# Central stencils of order 2N for the second derivative

## 1. Premises and statement

The grid is uniform with spacing $h>0$, and $N\ge 1$ is an integer. Throughout, $h$ denotes this spacing and $\hbar$ the reduced Planck constant. An empty product equals 1.

**P1 (form).** The central stencil of half-width $N$ is

$$
(D_Nf)(x)=\frac{1}{h^2}\sum_{k=-N}^{N}c_k\,f(x+kh),\qquad c_{-k}=c_k. \tag{1}
$$

The weights $c_k$ are pure numbers, independent of $f$, $x$ and $h$, and $f$ is defined at all $2N+1$ points. Where the half-width matters we write $c_k^{(N)}$, with $c_k^{(N)}=0$ for $|k|>N$.

**P2 (accuracy).** The stencil returns $f''(x)$ for every polynomial $f$ of degree at most $2N+1$.

**P3 (smoothness).** For the truncation error in Section 4, $f$ has $2N+2$ continuous derivatives on an interval containing the stencil points.

We show that P1 and P2 fix the weights as

$$
c_k=\frac{2(-1)^{k+1}(N!)^2}{k^2\,(N-k)!\,(N+k)!}\quad(1\le k\le N),\qquad c_0=-2\sum_{k=1}^{N}\frac1{k^2},
$$

that under P3 the error is of order $h^{2N}$, and that $c_k\to2(-1)^{k+1}/k^2$ at fixed $k\ge1$ and $c_0\to-\pi^2/3$ as $N\to\infty$. We then derive the effect of the stencil on plane waves and on the kinetic energy.

## 2. The weights exist and are unique

Measure the distance from $x$ in grid steps by putting $p(t)=f(x+th)$. The chain rule gives $p''(0)=h^2f''(x)$, so P2 becomes

$$
\sum_{k=-N}^{N}c_k\,p(k)=p''(0) \tag{2}
$$

for every polynomial $p$ of degree at most $2N+1$. Both sides are linear in $p$, so it suffices to impose (2) on the monomials $1,t,\dots,t^{2N+1}$.

For an odd power, the terms $k$ and $-k$ cancel on the left because $c_{-k}=c_k$, and the right side vanishes too. The odd powers therefore impose no condition. The constant has second derivative zero. The power $t^{2m}$ with $m\ge1$ has second derivative 2 at the origin if $m=1$ and zero otherwise. Adding the equal terms $k$ and $-k$ gives

$$
c_0+2\sum_{k=1}^{N}c_k=0,\qquad \sum_{k=1}^{N}c_k\,k^{2m}=\delta_{m1}\quad(m=1,\dots,N). \tag{3}
$$

The second group consists of $N$ linear equations for $c_1,\dots,c_N$, with the entry $k^{2m}$ in row $m$ and column $k$. Taking the factor $k^2$ out of column $k$ leaves a Vandermonde matrix in the numbers $1^2,2^2,\dots,N^2$. The determinant of the system is thus

$$
(N!)^2\prod_{1\le j<k\le N}(k^2-j^2)\neq0 .
$$

Hence $c_1,\dots,c_N$ exist and are unique, and the first equation of (3) then fixes $c_0$. Any symmetric set of weights that satisfies (2) is therefore the required one.

## 3. Closed form

### Reduction to Lagrange polynomials

On the nodes $-N,\dots,N$ define

$$
L_k(t)=\prod_{\substack{j=-N\\ j\ne k}}^{N}\frac{t-j}{k-j}. \tag{4}
$$

Each $L_k$ has degree $2N$, equals 1 at $t=k$ and vanishes at the other nodes. If $p$ has degree at most $2N$, the difference $p(t)-\sum_kp(k)L_k(t)$ has degree at most $2N$ and $2N+1$ zeros, so it vanishes identically. Differentiating twice at $t=0$ gives

$$
p''(0)=\sum_{k=-N}^{N}L_k''(0)\,p(k).
$$

The numbers $L_k''(0)$ thus satisfy (2) up to degree $2N$. Replacing $j$ by $-j$ in (4) shows that $L_{-k}(t)=L_k(-t)$, and hence $L_{-k}''(0)=L_k''(0)$. These weights are symmetric, so they also satisfy (2) for the odd power $t^{2N+1}$. By uniqueness,

$$
c_k=L_k''(0).
$$

### The central weight

For $k=0$, pair the factors $j$ and $-j$ in (4):

$$
L_0(t)=\prod_{j=1}^{N}\left(1-\frac{t^2}{j^2}\right)=1-t^2\sum_{j=1}^{N}\frac1{j^2}+O(t^4).
$$

The second derivative at the origin is twice the coefficient of $t^2$, so

$$
\boxed{\,c_0=-2\sum_{k=1}^{N}\frac1{k^2}\,} \tag{5}
$$

### The other weights

Let $1\le k\le N$. In the denominator of (4), the nodes below $k$ supply the factors $1,2,\dots,N+k$, and those above $k$ supply $-1,-2,\dots,-(N-k)$. Therefore

$$
\prod_{j\ne k}(k-j)=(-1)^{N-k}\,(N-k)!\,(N+k)! .
$$

In the numerator, the node $j=0$ supplies $t$. The node $j=-k$, whose partner is omitted, supplies $t+k$. The remaining nodes occur in pairs, so

$$
\prod_{j\ne k}(t-j)=(t^2+kt)\,Q_k(t),\qquad Q_k(t)=\prod_{\substack{j=1\\ j\ne k}}^{N}(t^2-j^2).
$$

Since $Q_k$ is even, the term $kt\,Q_k(t)$ is odd and has zero second derivative at the origin. The term $t^2Q_k(t)$ has second derivative $2Q_k(0)$ there. The value $Q_k(0)$ is a product of $N-1$ negative squares, with $k^2$ missing:

$$
Q_k(0)=(-1)^{N-1}\frac{(N!)^2}{k^2}.
$$

Divide $2Q_k(0)$ by the denominator. The signs combine to $(-1)^{N-1-(N-k)}=(-1)^{k+1}$, and

$$
\boxed{\,c_k=\frac{2(-1)^{k+1}(N!)^2}{k^2\,(N-k)!\,(N+k)!}\,}\qquad(1\le k\le N). \tag{6}
$$

For $N=1$, (5) and (6) give $c_0=-2$ and $c_1=1$. For $N=2$ they give $c_0=-5/2$, $c_1=4/3$ and $c_2=-1/12$. Both sets satisfy (3).

Setting $k=1$ in (6) and dividing successive weights gives a recurrence free of factorials:

$$
c_1=\frac{2N}{N+1},\qquad c_{k+1}=-\frac{k^2\,(N-k)}{(k+1)^2\,(N+k+1)}\,c_k .
$$

For $1\le k<N$ the multiplier lies between $-1$ and 0, so the weights alternate in sign and decrease in magnitude.

## 4. Truncation error

The lowest power not covered by P2 is $t^{2N+2}$. To find the action of the stencil on it, consider

$$
P(t)=t^2\prod_{j=1}^{N}(t^2-j^2)=t^{2N+2}+r(t),
$$

where $r$ has degree at most $2N$. The polynomial $P$ vanishes at every node, so $\sum_kc_kP(k)=0$. Equation (2) applies to $r$ and gives $\sum_kc_kr(k)=r''(0)$. Because $N\ge1$, the power $t^{2N+2}$ has zero second derivative at the origin, so $r''(0)=P''(0)=2(-1)^N(N!)^2$. Subtraction yields

$$
\sum_{k=-N}^{N}c_k\,k^{2N+2}=2(-1)^{N+1}(N!)^2. \tag{7}
$$

Under P3, Taylor's theorem gives, as $h\to0$ at fixed $N$,

$$
f(x+kh)=\sum_{m=0}^{2N+2}\frac{(kh)^m}{m!}f^{(m)}(x)+o(h^{2N+2}).
$$

Insert this into (1). By P2 the terms with $m\le2N+1$ add up to $f''(x)$, and the term $m=2N+2$ is given by (7). With the abbreviation

$$
a_n=\frac{2\,[(n-1)!]^2}{(2n)!}\qquad(n\ge1), \tag{8}
$$

the result is

$$
(D_Nf)(x)-f''(x)=(-1)^{N+1}a_{N+1}\,h^{2N}f^{(2N+2)}(x)+o(h^{2N}). \tag{9}
$$

Since $a_{N+1}\neq0$, the stencil is of order $2N$. The coefficient $(-1)^{N+1}a_{N+1}$ is $1/12$ for $N=1$ and $-1/90$ for $N=2$.

## 5. The limit of infinite order

For $1\le k\le N$, write (6) as

$$
c_k^{(N)}=\frac{2(-1)^{k+1}}{k^2}\,w_k,\qquad w_k=\frac{(N!)^2}{(N-k)!\,(N+k)!}.
$$

The quotient $N!/(N-k)!$ is the product of the $k$ numbers $N-j+1$ with $j=1,\dots,k$. Likewise $(N+k)!/N!$ is the product of the $k$ numbers $N+j$. Thus

$$
w_k=\prod_{j=1}^{k}\frac{N-j+1}{N+j}=\prod_{j=1}^{k}\left(1-\frac{2j-1}{N+j}\right).
$$

Every factor lies between 0 and 1, so $0<w_k<1$. For numbers $y_j$ between 0 and 1, induction on the number of factors gives $\prod_j(1-y_j)\ge1-\sum_jy_j$. Using $N+j\ge N+1$ and $\sum_{j=1}^k(2j-1)=k^2$, we obtain

$$
1-\frac{k^2}{N+1}\le w_k<1 .
$$

At fixed $k$ the lower bound tends to 1 as $N\to\infty$, and so does $w_k$.

For the central weight, Euler's sum $\sum_{k\ge1}k^{-2}=\pi^2/6$ turns (5) into

$$
c_0^{(N)}+\frac{\pi^2}{3}=2\sum_{k=N+1}^{\infty}\frac1{k^2}.
$$

The function $t^{-2}$ decreases, so the last sum lies between its integrals from $N+1$ and from $N$ to infinity. Hence

$$
\frac{2}{N+1}<c_0^{(N)}+\frac{\pi^2}{3}<\frac2N .
$$

Both bounds tend to zero, and the limits are

$$
\boxed{\,c_k^{(\infty)}=\frac{2(-1)^{k+1}}{k^2}\quad(k\ge1\text{ fixed}),\qquad c_0^{(\infty)}=-\frac{\pi^2}{3}\,} \tag{10}
$$

## 6. Action on plane waves

### The symbol and its limit

Let $f(x)=e^{iqx}$ and $\theta=qh$. Values of $\theta$ that differ by $2\pi$ give the same function on the grid points $x=jh$, so we take $|\theta|\le\pi$. A shift by $kh$ multiplies $f$ by $e^{ik\theta}$, and (1) becomes

$$
D_Nf=-\frac{K_N(\theta)}{h^2}\,f,\qquad K_N(\theta)=-c_0-2\sum_{k=1}^{N}c_k\cos k\theta. \tag{11}
$$

We call $K_N$ the symbol of the stencil. For the second derivative itself, $f''=-\theta^2f/h^2$, the corresponding function is $\theta^2$.

Inserting the weights (10) into (11) defines

$$
K_\infty(\theta)=\frac{\pi^2}{3}+4\sum_{k=1}^{\infty}\frac{(-1)^k}{k^2}\cos k\theta .
$$

For every $\theta$,

$$
|K_N-K_\infty|\le\left|c_0^{(N)}-c_0^{(\infty)}\right|+2\sum_{k=1}^{\infty}\left|c_k^{(N)}-c_k^{(\infty)}\right| .
$$

By Section 5 each term on the right tends to zero, and the $k$-th term of the sum is at most $2/k^2$ for every $N$. This bound is summable, so the dominated convergence theorem for series shows that $K_N\to K_\infty$ uniformly.

The Fourier coefficients of $\theta^2$ follow from a direct integration and from two integrations by parts:

$$
\frac1{2\pi}\int_{-\pi}^{\pi}\theta^2\,d\theta=\frac{\pi^2}{3},\qquad
\frac1\pi\int_{-\pi}^{\pi}\theta^2\cos k\theta\,d\theta=-\frac{2}{\pi k}\int_{-\pi}^{\pi}\theta\sin k\theta\,d\theta=\frac{4(-1)^k}{k^2}.
$$

They are the coefficients of $K_\infty$. The periodic continuation of $\theta^2$ is continuous and piecewise smooth, so its Fourier series converges to it at every point. Therefore

$$
K_\infty(\theta)=\theta^2\qquad(|\theta|\le\pi). \tag{12}
$$

The limiting stencil thus reproduces the second derivative of every plane wave with $|q|\le\pi/h$.

### The limit is approached from below

Define $c_k^{(0)}=0$ and $K_0=0$. For $1\le k\le n-1$, equation (6) gives

$$
\frac{c_k^{(n-1)}}{c_k^{(n)}}=\frac{(n-k)(n+k)}{n^2}=1-\frac{k^2}{n^2}.
$$

This relation also holds at $k=n$, where both sides vanish. The change of a weight from one half-width to the next is therefore $k^2c_k^{(n)}/n^2$, which by (6) and (8) is

$$
c_k^{(n)}-c_k^{(n-1)}=(-1)^{k+1}a_n\binom{2n}{n+k}. \tag{13}
$$

At $k=0$ the right side is $-2/n^2$, in agreement with (5). By symmetry, (13) then holds for all $|k|\le n$.

Put $s=2\sin(\theta/2)$, so that $s^2=-(e^{i\theta/2}-e^{-i\theta/2})^2$. The binomial theorem gives

$$
s^{2n}=\sum_{k=-n}^{n}(-1)^k\binom{2n}{n+k}e^{ik\theta}.
$$

Multiplying (13) by $-e^{ik\theta}$ and summing over $k$ therefore yields $K_n-K_{n-1}=a_ns^{2n}$. Adding these differences from $n=1$ to $N$ gives

$$
K_N(\theta)=\sum_{n=1}^{N}a_n\,s^{2n}. \tag{14}
$$

All $a_n$ are positive. Together with (12), this proves that $0\le K_N\le K_{N+1}\le\theta^2$ for $|\theta|\le\pi$. It also shows that $K_N$ takes its largest value at $\theta=\pm\pi$, where $s^2=4$.

Up to what wave number does a stencil of finite width follow the exact second derivative? The figure shows the symbol (14) for $N=1$, 2, 4 and 6 together with its limit $\theta^2$ on $0\le\theta\le\pi$: every curve lies below the parabola, and a wider stencil stays close to it up to a larger $\theta$. The deficit is greatest at $\theta=\pi$, where the curves of finite $N$ become flat and even $K_6$ reaches only 7.07, against $\pi^2$ = 9.87.

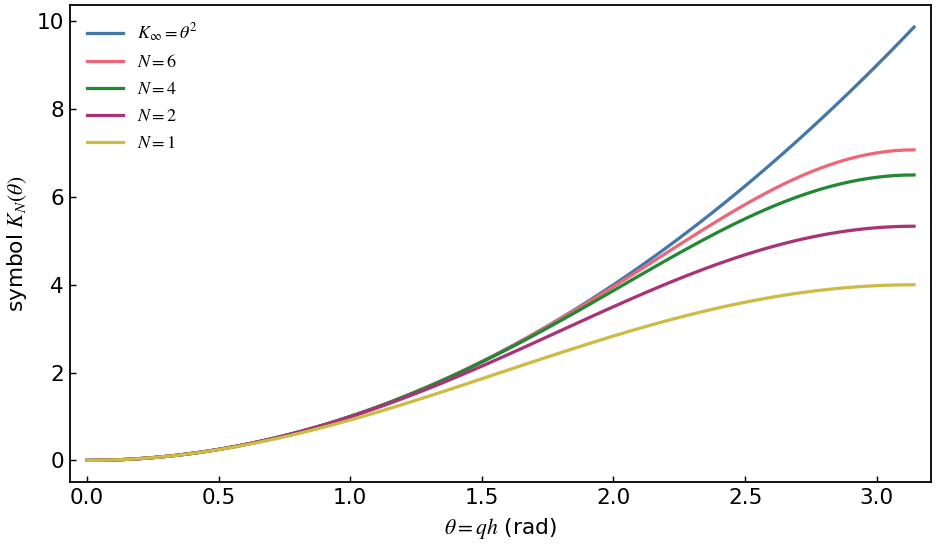

By (12) and (14), the deficit $\theta^2-K_N$ is the sum of the terms $a_ns^{2n}$ with $n>N$. From (8),

$$
\frac{a_{n+1}}{a_n}=\frac{n^2}{(2n+1)(2n+2)}<\frac14 .
$$

The deficit thus exceeds its first term and is less than the geometric series with that first term and ratio $s^2/4$. Since $1-s^2/4=\cos^2(\theta/2)$,

$$
a_{N+1}s^{2N+2}<\theta^2-K_N(\theta)<\frac{a_{N+1}s^{2N+2}}{\cos^2(\theta/2)}\qquad(0<|\theta|<\pi). \tag{15}
$$

As $\theta\to0$, both bounds behave as $a_{N+1}\theta^{2N+2}$, which is what (9) gives for $f=e^{iqx}$.

## 7. The kinetic energy on a cubic grid

Take an unbounded cubic grid with points $h\mathbf j$, where $\mathbf j$ is a triple of integers. Apply the stencil along each axis to define the kinetic operator of an electron of mass $m_e$:

$$
\hat T_N=-\frac{\hbar^2}{2m_e}\left(D_N^{x}+D_N^{y}+D_N^{z}\right),\qquad \varepsilon=\frac{\hbar^2}{2m_eh^2}.
$$

The three stencils share their central point. Each row of $\hat T_N$ therefore has $6N+1$ nonzero entries: $-3\varepsilon c_0$ on the diagonal, and $-\varepsilon c_k$ for each of the six points that lie $k$ steps away along an axis.

Let $u_{\mathbf j}$ be a nonzero, square-summable grid function with transform $\tilde u(\boldsymbol\theta)=\sum_{\mathbf j}u_{\mathbf j}e^{-i\mathbf j\cdot\boldsymbol\theta}$. A shift by $k$ steps along the $x$ axis multiplies $\tilde u$ by $e^{ik\theta_x}$, and likewise for the other axes. Parseval's theorem then gives the kinetic energy

$$
T_N=\frac{\sum_{\mathbf j}u_{\mathbf j}^*(\hat T_Nu)_{\mathbf j}}{\sum_{\mathbf j}|u_{\mathbf j}|^2}
=\varepsilon\,\frac{\int\left[K_N(\theta_x)+K_N(\theta_y)+K_N(\theta_z)\right]|\tilde u|^2\,d^3\theta}{\int|\tilde u|^2\,d^3\theta}, \tag{16}
$$

with each component of $\boldsymbol\theta$ running from $-\pi$ to $\pi$.

The weight $|\tilde u|^2$ is nonnegative, so the inequalities of Section 6 carry over to (16). For fixed $u$ and $h$, the energy $T_N$ does not decrease with $N$. By uniform convergence it tends to the value $T_\infty$ obtained with the weights (10). It also obeys

$$
0\le T_N\le E_{\max}=3\varepsilon K_N(\pi)=3\varepsilon\sum_{n=1}^{N}4^na_n. \tag{17}
$$

If the grid functions are set to zero outside a finite region around a cluster, $\hat T_N$ restricted to that region is a finite symmetric matrix. Each of its eigenvalues is a quotient of the form (16), so all of them lie in the interval (17).

## 8. Numerical illustration: a grid for a Si cluster

Take a cubic grid for a Si cluster with $N$ = 6 and $h$ = 0.7 bohr. The energy unit is $\varepsilon$ = 27.77 eV. Equations (5), (6) and (10) give the following weights.

| $k$ | $c_k^{(6)}$ | $w_k$ | $c_k^{(\infty)}$ |
|---|---|---|---|
| 0 | −2.98278 | not defined | −3.28987 |
| 1 | 1.71429 | 0.8571 | 2.00000 |
| 2 | −0.267857 | 0.5357 | −0.500000 |
| 3 | 0.0529101 | 0.2381 | 0.222222 |
| 4 | −0.00892857 | 0.07143 | −0.125000 |
| 5 | 0.00103896 | 0.01299 | 0.0800000 |
| 6 | −6.01251 × 10⁻⁵ | 0.001082 | −0.0555556 |

By (9), the leading error of the second derivative is $-a_7h^{12}f^{(14)}(x)$, with $a_7$ = 1.189 × 10⁻⁵. A row of the kinetic operator has 37 nonzero entries, and its diagonal entry is 248.5 eV. The largest value of the symbol is $K_6(\pi)$ = 7.073, so (17) gives $E_{\max}$ = 589.2 eV.

A plane wave along a grid axis with wavelength $4h$ has $\theta=\pi/2$ and the continuum kinetic energy $\varepsilon\theta^2$ = 68.51 eV. The stencil lowers this by 72.2 meV, which lies between the bounds 42.3 meV and 84.5 meV from (15).

Represent an orbital of the cluster by the model function $\psi=e^{-\beta r^2}$, centred on a grid point of the unbounded grid, with an assumed exponent $\beta$ = 0.5 bohr$^{-2}$. The energies that follow are those of this model orbital. It is a product of three factors $g(x)=e^{-\beta x^2}$, and $\int g'^2\,dx\big/\int g^2\,dx=\beta$. With $b=\beta h^2$ = 0.245, its continuum kinetic energy is therefore

$$
T_{\rm c}=\frac{3\hbar^2\beta}{2m_e}=3\varepsilon b,
$$

that is, $T_{\rm c}$ = 20.4085 eV.

On the grid each factor takes the values $g_j=e^{-bj^2}$. The three axes contribute equally to the first quotient in (16), so

$$
T_N=-3\varepsilon\left(c_0+2\sum_{k=1}^{N}c_k\,\rho_k\right),\qquad \rho_k=\frac{\sum_jg_jg_{j+k}}{\sum_jg_j^2}. \tag{18}
$$

Completing the square gives $j^2+(j+k)^2=2(j+k/2)^2+k^2/2$. The shift $k/2$ is an integer for even $k$ and a half-integer for odd $k$. Relabelling $j$ therefore gives

$$
\rho_k=e^{-bk^2/2}\times\begin{cases}1,&k\text{ even},\\ \eta,&k\text{ odd},\end{cases}\qquad
\eta=\frac{\sum_je^{-2b(j+1/2)^2}}{\sum_je^{-2bj^2}} .
$$

We carry the sums in $\eta$ to $|j|=15$, and the sum in (18) for the limiting stencil to $k=20$. Doubling these ranges changes $\eta$ and $T_\infty$ by less than one part in $10^{12}$. The result is $1-\eta$ = 7.2 × 10⁻⁹, and (18) gives these energies on the same grid.

| $N$ | $T_N$ (eV) | $T_N-T_{\rm c}$ (meV) |
|---|---|---|
| 1 | 19.2080 | −1200 |
| 2 | 20.2327 | −176 |
| 4 | 20.3962 | −12.4 |
| 6 | 20.4066 | −1.98 |
| $\infty$ | 20.4085 | 0.0022 |

The energies rise with $N$ towards $T_\infty$, as Section 7 requires. The error at $N=6$ splits into $T_6-T_\infty$, due to the finite width of the stencil, and $T_\infty-T_{\rm c}$, due to sampling the orbital on the grid. The second part is less than a hundredth of the first in magnitude. With $N$ = 6 and $h$ = 0.7 bohr, the kinetic energy of the model orbital is thus **20.4066 eV**, which is **1.98 meV** below the continuum value, a relative error of 9.7 × 10⁻⁵.